# Estimating frequency, stress and damping from the bend at a clamp

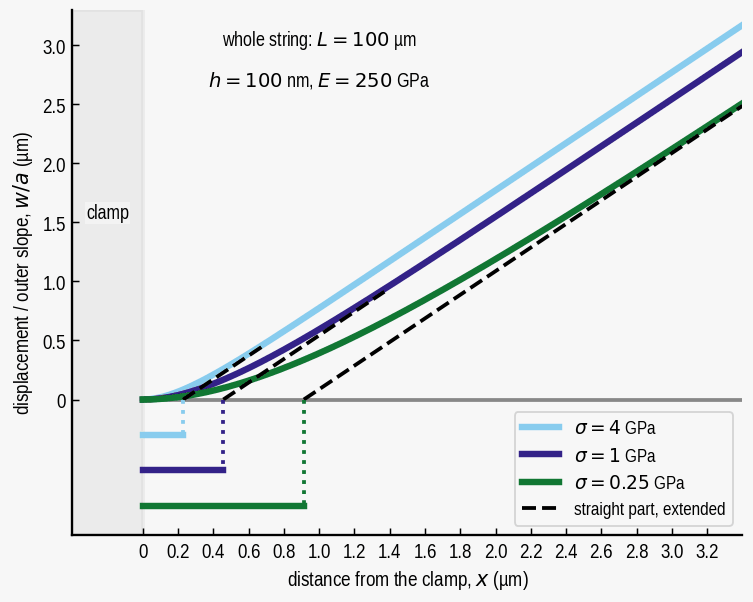

The curves are calculated static shapes of a thin, stiff string near an ideal, rigid clamp, at three tensile stresses $\sigma$. Displacement $w$ is divided by the small slope $a$ that the string has farther out.

**1. By what fraction do the two clamps raise the fundamental frequency of the green string?**

Follow the green string's dashed line down to zero. It lands just over 0.9 µm from the clamp. Call this distance $l$. Seen from the middle of the span, the string seems to be pinned there.

A low mode hardly changes over such a distance, so the moving string keeps this shape near its ends. Its half-wave therefore fits into $L-2l$ instead of $L$, and the frequency rises by about

$$\frac{2l}{L}\approx\frac{1.8}{100}=1.8\,\%.$$

A real support yields a little, which moves the apparent pin towards the edge and makes the rise smaller.

**2. Raise the stress from the green value to the light blue one. What happens to the shift in hertz?**

The fractional rise shrinks in proportion to $l$, shown by the bars below the zero line. The frequency of an ideal string, $\sqrt{\sigma/\rho}/(2L)$, grows by $\sqrt{16}=4$. Now see how many light blue bars fit into the green one: the two factors cancel, and the shift in hertz stays the same.

Its size follows from the density. With $\rho=3100$ kg/m³, typical of silicon nitride, the ideal green string vibrates at 1.42 MHz, and 1.8 % of that is about 26 kHz. Tension multiplies the frequency but leaves the clamps' contribution in hertz unchanged.

**3. The green string vibrates with an amplitude of 100 nm at its midpoint. How much bending stress appears at the clamp?**

For a half-wave of amplitude $A_0$, the outer slope is $a\approx\pi A_0/L=0.0031$. The slope climbs from zero at the clamp towards $a$ as $a(1-e^{-x/l})$, so the curvature at the clamp is $a/l$. At the surface, half a thickness from the midplane, the peak bending stress is

$$\sigma_{\rm b}=\frac{Eh}{2}\,\frac{a}{l}\approx 43\ \text{MPa},$$

where $E$ is Young's modulus and $h$ the thickness.

Which string is bent hardest at the same amplitude? Close to the clamp $w/a\approx x^2/(2l)$, so the curve that lifts off fastest has the greatest curvature. Its bending stress is four times the green one, although its tensile stress is sixteen times as large. Relative to the tension already present, the bending stress has become less important.

**4. Suppose that only bending dissipates energy, with the same material loss at every stress. By what factor does tension raise the quality factor of the fundamental?**

The quality factor rises by the ratio of total elastic energy to bending energy, because energy stored against the tension is then returned without loss.

The bending energy sits mainly in the two end regions. There the curvature is $(a/l)e^{-x/l}$, and its square integrates to $a^2/(2l)$ per end. With cross-section $A$ and bending stiffness $EI=\sigma A l^2$, the two ends together hold

$$U_{\rm b}\approx 2\cdot\frac{\sigma A l^2}{2}\cdot\frac{a^2}{2l}=\frac{\sigma A\,a^2l}{2}.$$

The tension energy of the half-wave is $U_{\rm t}\approx\sigma A\,a^2L/4$. Hence

$$\frac{Q}{Q_{\rm material}}\approx\frac{U_{\rm t}}{U_{\rm b}}=\frac{L}{2l}.$$

This is the inverse of the fractional frequency rise in question 1: about 55 for the green string, and about 220 for the light blue one.

The gain comes despite the sharper bend. From green to light blue at equal $a$, the squared curvature at the clamp grows sixteenfold while the bent region shrinks to a quarter of its width, so the bending energy rises fourfold. The tension energy rises sixteenfold. More energy is lost per cycle, but a smaller share of what is stored.